\section*{Critical droplet and nucleation barrier from a four-level model}

A humid load lock is pumped down quickly. The gas left inside expands and cools, its vapor becomes supersaturated, and droplets can form without any particle to start them. A droplet forming this way must pass a size at which its work of formation is greatest. A ladder of four droplet sizes gives that size and that work in closed form.

\subsection*{Premises and the work of formation}

The supersaturation is $S=p_{\mathrm v}/p_{\mathrm{sat}}(T)$, where $p_{\mathrm v}$ is the partial pressure of the vapor and $p_{\mathrm{sat}}$ its saturation pressure over a flat liquid surface. The premises are:
\begin{itemize}
\item The vapor is ideal, and so large in amount that one droplet does not change $p_{\mathrm v}$ or $T$.
\item The droplet is a liquid sphere of radius $r$. Its surface tension $\gamma$ and its volume per molecule $v$ do not depend on $r$ or $T$.
\item The chemical potential of the bulk liquid does not depend on pressure.
\end{itemize}

At saturation, vapor and bulk liquid have equal chemical potentials. Raising the vapor from $p_{\mathrm{sat}}$ to $p_{\mathrm v}$ at fixed $T$ adds $kT\ln S$ per molecule. Each molecule that moves from vapor to bulk liquid therefore releases
\begin{equation}
\Delta\mu = kT\ln S .
\label{drive}
\end{equation}
A droplet of radius $r$ holds $4\pi r^3/(3v)$ molecules and has the surface area $4\pi r^2$. Its reversible work of formation, counted from vapor without a droplet, is
\begin{equation}
W(r)=4\pi r^2\gamma-\frac{4\pi r^3}{3v}\,\Delta\mu .
\label{work}
\end{equation}
The surface costs work and the volume returns it when $S>1$.

\subsection*{A ladder of droplet sizes}

Let the radius take the equally spaced values $r_j=ja$ with $j=0,1,\dots,N$. Rung $0$ is vapor without a droplet. The droplet on rung $1$ holds $m$ molecules, which fixes the spacing:
\begin{equation}
\frac{4\pi a^3}{3}=mv .
\label{spacing}
\end{equation}
Rung $j$ then holds $mj^3$ molecules. With the surface energy of the smallest droplet, $B=4\pi a^2\gamma$, equation (\ref{work}) becomes
\begin{equation}
W_j=Bj^2-m\,\Delta\mu\,j^3 .
\label{ladder}
\end{equation}

Now choose the supersaturation so that the two ends of the ladder are level, $W_N=W_0=0$. This requires
\begin{equation}
m\,\Delta\mu=\frac{B}{N},\qquad W_j=B\left(j^2-\frac{j^3}{N}\right).
\label{level}
\end{equation}
If $j$ is replaced by a continuous variable $x$, the derivative $B(2x-3x^2/N)$ vanishes between the ends at $x=2N/3$. This point is a rung when $N$ is a multiple of 3. The smallest ladder of this kind that contains the top of the barrier therefore has $N=3$: no droplet, and droplets of $m$, $8m$ and $27m$ molecules.

For $N=3$ the four levels are
\begin{equation}
W_0=0,\qquad W_1=\frac{2B}{3},\qquad W_2=\frac{4B}{3},\qquad W_3=0 .
\label{four}
\end{equation}
Rung 2 is the highest. From it the work falls both toward evaporation and toward growth. The critical radius and the barrier of the model are
\begin{equation}
r^*=2a,\qquad W^*=\frac{4B}{3}=\frac{16\pi a^2\gamma}{3}.
\label{modelresult}
\end{equation}

\subsection*{Comparison with the general statement}

For a continuous radius and any $S>1$, the derivative of equation (\ref{work}) is
\begin{equation}
\frac{dW}{dr}=8\pi r\gamma-\frac{4\pi r^2}{v}\,\Delta\mu .
\label{slope}
\end{equation}
Its zero at positive $r$ is the critical radius, and inserting that radius in equation (\ref{work}) gives the barrier:
\begin{equation}
r^*=\frac{2\gamma v}{kT\ln S},\qquad
W^*=\frac{16\pi\gamma^3v^2}{3\,(kT\ln S)^2}.
\label{general}
\end{equation}
The second derivative at $r^*$ is $-8\pi\gamma$, so the point is a maximum.

To compare, express the ladder condition in the same quantities. Equations (\ref{spacing}) and (\ref{level}) with $N=3$ give
\begin{equation}
\Delta\mu=\frac{B}{3m}=\frac{4\pi a^2\gamma}{3}\cdot\frac{3v}{4\pi a^3}=\frac{\gamma v}{a}.
\label{match}
\end{equation}
Inserting $kT\ln S=\gamma v/a$ in equation (\ref{general}) yields $r^*=2a$ and $W^*=16\pi a^2\gamma/3$. These are the results in equation (\ref{modelresult}), factor for factor. The number $m$ has dropped out: it sets how large the droplets on the ladder are, but not the relation between radius, barrier and supersaturation.

Inserting the level-end condition $\Delta\mu=\gamma v/a$ in equation (\ref{work}) gives the work of formation for a continuous radius, plotted here as $W/B$ against $r/a$ together with the four rungs of the ladder. The maximum of the curve falls on rung 2, so the ladder gives both the critical radius and the full height of the barrier.

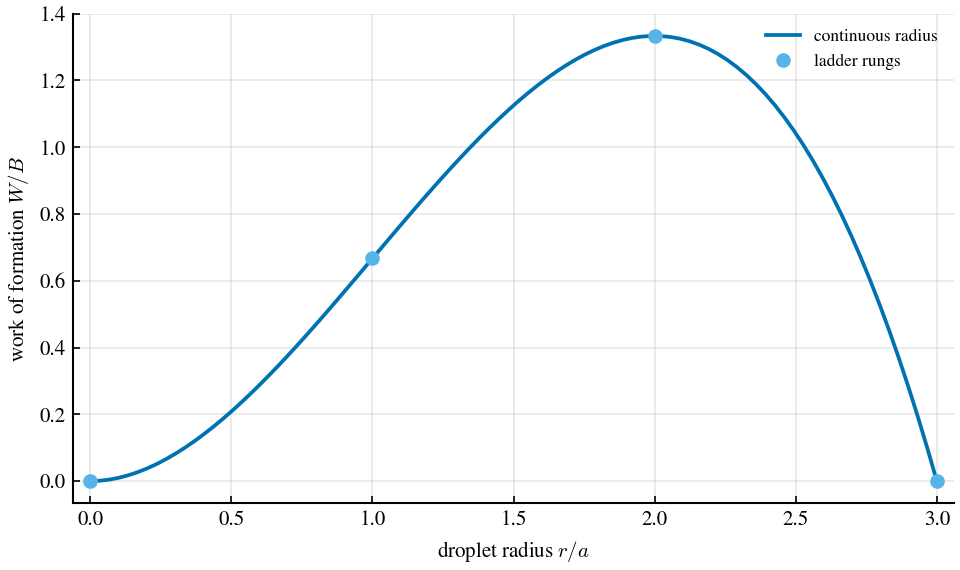

The same ladder also tests how the result depends on $S$. Double the driving energy to $\Delta\mu=2\gamma v/a$, so that $m\,\Delta\mu=2B/3$. Equation (\ref{ladder}) then gives
\begin{equation}
W_0=0,\qquad W_1=\frac{B}{3},\qquad W_2=-\frac{4B}{3},\qquad W_3=-9B .
\label{double}
\end{equation}
The top has moved to rung 1. The critical radius is halved and the barrier is divided by four, as the powers of $kT\ln S$ in equation (\ref{general}) require.

\subsection*{How the pump-down sets the supersaturation}

Follow a parcel of gas that stays in the chamber. It starts at temperature $T_0$, pressure $p_0$ and supersaturation $S_0<1$. Three further premises describe its expansion:
\begin{itemize}
\item It is an ideal gas that expands reversibly and adiabatically with a constant heat-capacity ratio $\kappa$.
\item Its composition stays fixed until droplets form, so $p_{\mathrm v}$ falls in proportion to the total pressure $p$.
\item The saturation pressure follows the Clausius--Clapeyron law for an ideal vapor, $d\ln p_{\mathrm{sat}}/dT=L/(kT^2)$, with a constant heat of vaporization $L$ per molecule and the liquid volume neglected beside the vapor volume.
\end{itemize}
With $q=\kappa/(\kappa-1)$, the pressure and the supersaturation at temperature $T$ are
\begin{equation}
\frac{p}{p_0}=\left(\frac{T}{T_0}\right)^{q},\qquad
S=S_0\left(\frac{T}{T_0}\right)^{q}\exp\left[\frac{L}{k}\left(\frac1T-\frac1{T_0}\right)\right].
\label{expansion}
\end{equation}
The expansion removes vapor pressure through the first factor and lowers the saturation pressure through the exponential. Taking the logarithm and writing $t=T/T_0$ gives the driving energy
\begin{equation}
\frac{\Delta\mu}{kT_0}=t\left(\ln S_0+q\ln t\right)+\frac{L}{kT_0}\,(1-t).
\label{root}
\end{equation}
The derivative of the right side with respect to $t$ is $\ln S_0+q\ln t+q-L/(kT_0)$. For $t\le1$ and $S_0<1$ it is negative if $L/(kT_0)>q$. The driving energy then rises steadily as the gas cools, from a negative value at $t=1$ toward $L$ as $t\to0$. Each positive value of $\Delta\mu$ below $L$ is reached at one temperature.

\subsection*{Numbers for a model load lock}

The gas starts at 295 K with $S_0=$ 0.5. The vapor is a model water vapor with these assumed parameters: surface tension 0.07 N/m, volume per molecule 0.03 nm$^3$, heat of vaporization 0.45 eV per molecule, and heat-capacity ratio of the gas 1.4. The smallest droplet on the ladder is assumed to hold $m=$ 4 molecules. All results below belong to this model.

Equation (\ref{spacing}) gives a rung spacing $a=$ 0.306 nm, and the surface energy of the smallest droplet is $B=$ 0.514 eV. For level ends, each molecule must release $\Delta\mu=$ 42.8 meV. The four levels are then:

\begin{center}
\begin{tabular}{cccc}
Rung $j$ & Molecules & Radius (nm) & $W_j$ (eV)\\
\hline
0 & 0 & 0 & 0\\
1 & 4 & 0.306 & 0.343\\
2 & 32 & 0.612 & 0.685\\
3 & 108 & 0.918 & 0
\end{tabular}
\end{center}

Here $L/(kT_0)=$ 17.7 and $q=$ 3.50, so the condition for a single solution of equation (\ref{root}) is met. Call the moment at which the ends are level stage 1, and the later moment at which $\Delta\mu$ has doubled stage 2. Solving equation (\ref{root}) for both and using equation (\ref{expansion}) gives the state of the gas. The general formulas (\ref{general}) are then evaluated from $T$ and $S$, and the ladder values from $a$ and $B$:

\begin{center}
\begin{tabular}{lcc}
 & Stage 1 & Stage 2\\
\hline
Temperature (K) & 249 & 217\\
Pressure ratio $p/p_0$ & 0.551 & 0.342\\
Supersaturation $S$ & 7.37 & 97.3\\
$r^*$ from ladder (nm) & 0.612 & 0.306\\
$r^*$ from formula (nm) & 0.612 & 0.306\\
$W^*$ from ladder (eV) & 0.685 & 0.171\\
$W^*$ from formula (eV) & 0.685 & 0.171\\
$W^*/kT$ & 32.0 & 9.16\\
$\exp(-W^*/kT)$ & 1.31 × 10⁻¹⁴ & 1.06 × 10⁻⁴
\end{tabular}
\end{center}

The last row is a Boltzmann weight. Count each rung as one state, and exclude the rungs beyond the critical one, so that the supersaturated vapor is held in a restricted equilibrium. The weight of the critical droplet relative to vapor without a droplet is then $\exp(-W^*/kT)$. Between the two stages this weight grows by a factor of 8.1 × 10⁹. In this model the final part of the expansion thus matters far more for droplet formation than the pressure ratio alone suggests.

For a pump-down recipe, the calculation runs in a fixed order: find $T$ from the pressure ratio, find $S$ from equation (\ref{expansion}), and insert both in equation (\ref{general}). A lower $S_0$ reduces $\Delta\mu$ at every given pressure ratio, by equation (\ref{root}), and so raises the barrier wherever the vapor is still supersaturated. Drying the gas before the expansion acts through this term.

\subsection*{Exercises}

\textbf{1.} The surface tension is multiplied by 0.9 at the temperature and supersaturation of stage 1. Find the new barrier.

\textit{Solution.} At fixed $T$, $S$ and $v$ the barrier is proportional to $\gamma^3$. It is multiplied by 0.729 and becomes 0.500 eV.

\textbf{2.} A ladder has $N=6$ and level ends. Find the critical rung and the barrier in units of its own $B$.

\textit{Solution.} The top lies at $j=2N/3=4$. Equation (\ref{level}) gives $W_4=B(16-64/6)=16B/3$.

\textbf{3.} The levels $W_1$ and $W_2$ are known at some $S>1$, but $B$ and $\Delta\mu$ are not. Find the barrier for a continuous radius.

\textit{Solution.} Equation (\ref{ladder}) gives $W_1=B-m\,\Delta\mu$ and $W_2=4B-8m\,\Delta\mu$. Solving these two equations,
\begin{equation}
B=2W_1-\frac{W_2}{4},\qquad m\,\Delta\mu=W_1-\frac{W_2}{4}.
\label{inverse}
\end{equation}
The maximum of $Bx^2-m\,\Delta\mu\,x^3$ lies at $x=2B/(3m\,\Delta\mu)$, and its height is
\begin{equation}
W^*=\frac{4B^3}{27\,(m\,\Delta\mu)^2}.
\label{twolevels}
\end{equation}
For the levels in equation (\ref{four}), $m\,\Delta\mu=B/3$ and the height is $4B/3$. For those in equation (\ref{double}), $m\,\Delta\mu=2B/3$ and the height is $B/3$.